**Closed write-back time of a boosted access transistor**

A DRAM cell stores a high level when its access transistor charges the storage capacitor from the bitline. The wordline is boosted to a voltage VPP above the bitline level. The time needed to bring the storage node within a chosen distance of the bitline voltage follows in closed form from a charge-sheet description of the channel.

**Premises and conventions**

The access transistor is an n-channel device. All voltages are measured from ground, and the body is held at a fixed bias. The storage node has voltage V(t), the bitline has voltage VB, and current is counted positive when it flows from the bitline into the storage node. The premises are:

1. The bitline stays at the constant voltage VB, and the wordline is at the constant voltage VPP from t = 0 on.
2. The storage capacitance Cs is constant, its other plate is at a fixed potential, and the whole transistor current charges it. Leakage and series resistance are set to zero.
3. The channel is quasi-static: at each instant the current is the same at every point between storage node and bitline.
4. The current is carried by drift with constant mobility μ.
5. Where the channel potential is u, the magnitude of the inversion charge per area is

 q(u) = Cox (VPP − VT0 − n u), (1)

 as long as the bracket is not negative. Here Cox is the gate capacitance per area, VT0 is the gate voltage at which the inversion charge vanishes for u = 0, and the constant n ≥ 1 contains the linearized body effect.

The channel has width W and length L, and β = μ Cox W/L.

The charge (1) vanishes at the channel potential

Vm = (VPP − VT0)/n. (2)

The case treated is VB < Vm, with the node starting below the bitline. Two positive quantities describe it: the margin a = Vm − VB, which is fixed, and the deficit x = VB − V, which shrinks during the write from its initial value x0.

**Step 1: the current**

Let y run along the channel from the storage node (y = 0, u = V) to the bitline (y = L, u = VB). The drift current is the width times the charge per area times the drift speed μ du/dy:

I = W μ q(u) du/dy.

By premise 3, I does not depend on y. Integration over y from 0 to L gives I L on the left and turns the right side into an integral over u:

I = β ∫ from V to VB of (VPP − VT0 − n u) du.

With (2) the integrand is n(Vm − u). It is positive over the whole range, because u ≤ VB < Vm. The channel is therefore inverted from end to end throughout the write, and one current expression covers the entire process. The integral is

I = nβ [Vm (VB − V) − (VB² − V²)/2]
 = nβ (VB − V) [Vm − (VB + V)/2].

Now insert V = VB − x. The first factor is x. The bracket becomes Vm − VB + x/2 = a + x/2. Hence

I = (nβ/2) x (x + 2a). (3)

**Step 2: the equation for the deficit**

Premise 2 gives Cs dV/dt = I. Since VB is constant, dV/dt = −dx/dt, and therefore

dx/dt = −[nβ/(2Cs)] x (x + 2a). (4)

The right side is negative for every x > 0, so the deficit falls monotonically and can be used as the integration variable.

**Step 3: separation and integration**

Separating (4) and integrating from the start, where the deficit is x0, to the time t, where it is x, gives

t = (2Cs/nβ) ∫ from x to x0 of dz/[z(z + 2a)]. (5)

The minus sign of (4) has been absorbed by exchanging the limits. For a > 0 the integrand splits into partial fractions:

1/[z(z + 2a)] = (1/2a) [1/z − 1/(z + 2a)].

Bringing the right side to a common denominator produces the numerator (z + 2a) − z = 2a, which cancels the prefactor and confirms the split. An antiderivative is (1/2a) ln[z/(z + 2a)]. Its difference between x0 and x is

(1/2a) ln{ x0 (x + 2a) / [x (x0 + 2a)] }.

Multiplication by 2Cs/(nβ) yields the write-back time

t = Cs/[nβ(Vm − VB)] · ln{ x0 [x + 2(Vm − VB)] / ( x [x0 + 2(Vm − VB)] ) }. (6)

For 0 < x < x0 the argument of the logarithm exceeds 1, because x0(x + 2a) − x(x0 + 2a) = 2a(x0 − x) > 0. The time is thus positive, as required.

**Step 4: the deficit as a function of time**

Define the time constant

τ = Cs/(nβa). (7)

Exponentiating (6) gives x0(x + 2a) = x(x0 + 2a) exp(t/τ). Collecting the terms in x and solving,

x(t) = 2a x0 / [(x0 + 2a) exp(t/τ) − x0]. (8)

At t = 0 the denominator is 2a, so x(0) = x0. For t much longer than τ the exponential term dominates the denominator, and

x(t) → [2a x0/(x0 + 2a)] exp(−t/τ).

The final approach is exponential, with the time constant (7). Equation (4) also shows how this regime is reached. The relative rate −(1/x) dx/dt = [nβ/(2Cs)](x + 2a) has two parts, which are equal at x = 2a. Above this deficit the part proportional to x is the larger one; below it the constant part, equal to 1/τ, is the larger one.

**Step 5: the limit of vanishing margin**

If VB = Vm, then a = 0 and the inversion charge vanishes at the bitline end of the channel. The current integral of Step 1 remains finite and gives I = (nβ/2)x². Equation (5) becomes an elementary power integral:

t₀ = (2Cs/nβ) ∫ from x to x0 of dz/z² = (2Cs/nβ)(1/x − 1/x0). (9)

This is the algebraic law: solved for the deficit, it reads x = x0/[1 + nβx0t₀/(2Cs)].

To show that (6) passes continuously into (9), subtract (5) from (9) at the same x and x0:

t₀ − t = (2Cs/nβ) ∫ from x to x0 of [1/z² − 1/(z(z + 2a))] dz
 = (2Cs/nβ) ∫ from x to x0 of 2a/[z²(z + 2a)] dz.

The integrand is positive and smaller than 2a/z³, whose integral is a(1/x² − 1/x0²). Therefore

0 < t₀ − t < (2Cs/nβ) a (1/x² − 1/x0²). (10)

For fixed x > 0 the right side goes to zero with a, so t → t₀. The same limit follows from (6) by writing the logarithm as ln(1 + 2a/x) − ln(1 + 2a/x0). To first order in a this is 2a(1/x − 1/x0), and the factor a cancels against the prefactor.

**Step 6: the margin required by a time limit**

For fixed x and x0 the integrand of (5) decreases when a increases, so a larger margin shortens the write. Moreover, (x + 2a)/(x0 + 2a) < 1 in (6) gives

t < [Cs/(nβa)] ln(x0/x),

which tends to zero as a grows without bound. As a falls to zero, t rises continuously to t₀. Each time limit tw with 0 < tw < t₀ is therefore met with equality by one margin a_w. Every larger margin writes faster. From (2), with Vm = VB + a_w, the corresponding wordline voltage is

VPP,w = VT0 + n(VB + a_w). (11)

**Numerical illustration: an embedded DRAM cell written within 1 ns**

Consider a model cell with bitline voltage VB = 1.0 V and wordline voltage VPP = 2.0 V. The storage node starts at ground, so x0 = VB, and the write is complete when the deficit has fallen to x = 50 mV. The assumed parameters are Cs = 10 fF, β = 0.1 mA/V², n = 1.3 and VT0 = 0.5 V.

Equation (2) gives Vm = 1.15 V. This lies above VB, so (6) applies, with the margin a = 0.154 V. The time constant (7) is τ = 0.500 ns. The two parts of the relative rate are equal at x = 2a = 0.308 V, a deficit that the node passes during the write.

Inserting these values into (6) gives

t = 0.850 ns,

which is within the limit of 1 ns. By (8), the deficit left after the full 1 ns is 35.5 mV.

For comparison, the margin vanishes when the wordline of the same model cell is lowered to VT0 + nVB = 1.80 V. The algebraic law (9) then gives t₀ = 2.92 ns, which exceeds the limit. Solving (6) for t = tw gives the required margin a_w = 0.118 V, and (11) converts it into VPP,w = 1.953 V. The chosen wordline voltage lies above this value, so the model cell meets its write time.

How far must the wordline be boosted for the write to finish within the limit? The plot shows the write-back time (6) against VPP, with VB = x0 = 1.0 V, x = 50 mV and the assumed parameters of the model cell held fixed. The time falls steeply from near t₀ just above the vanishing margin, crosses the limit of 1 ns at VPP,w = 1.953 V, and then decreases more slowly as the boost grows.

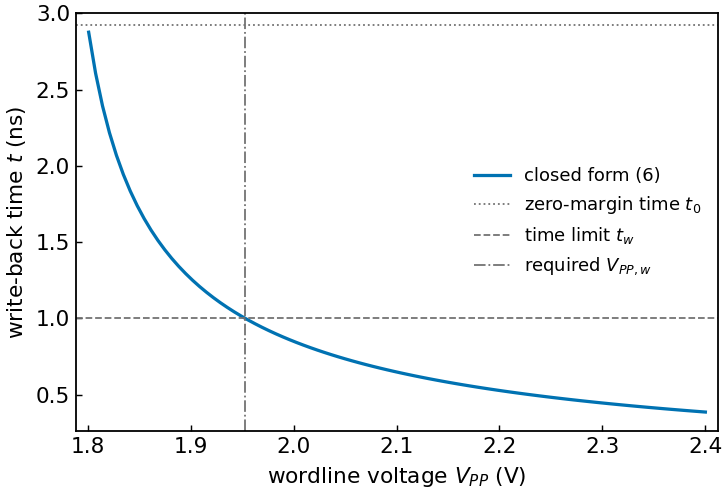

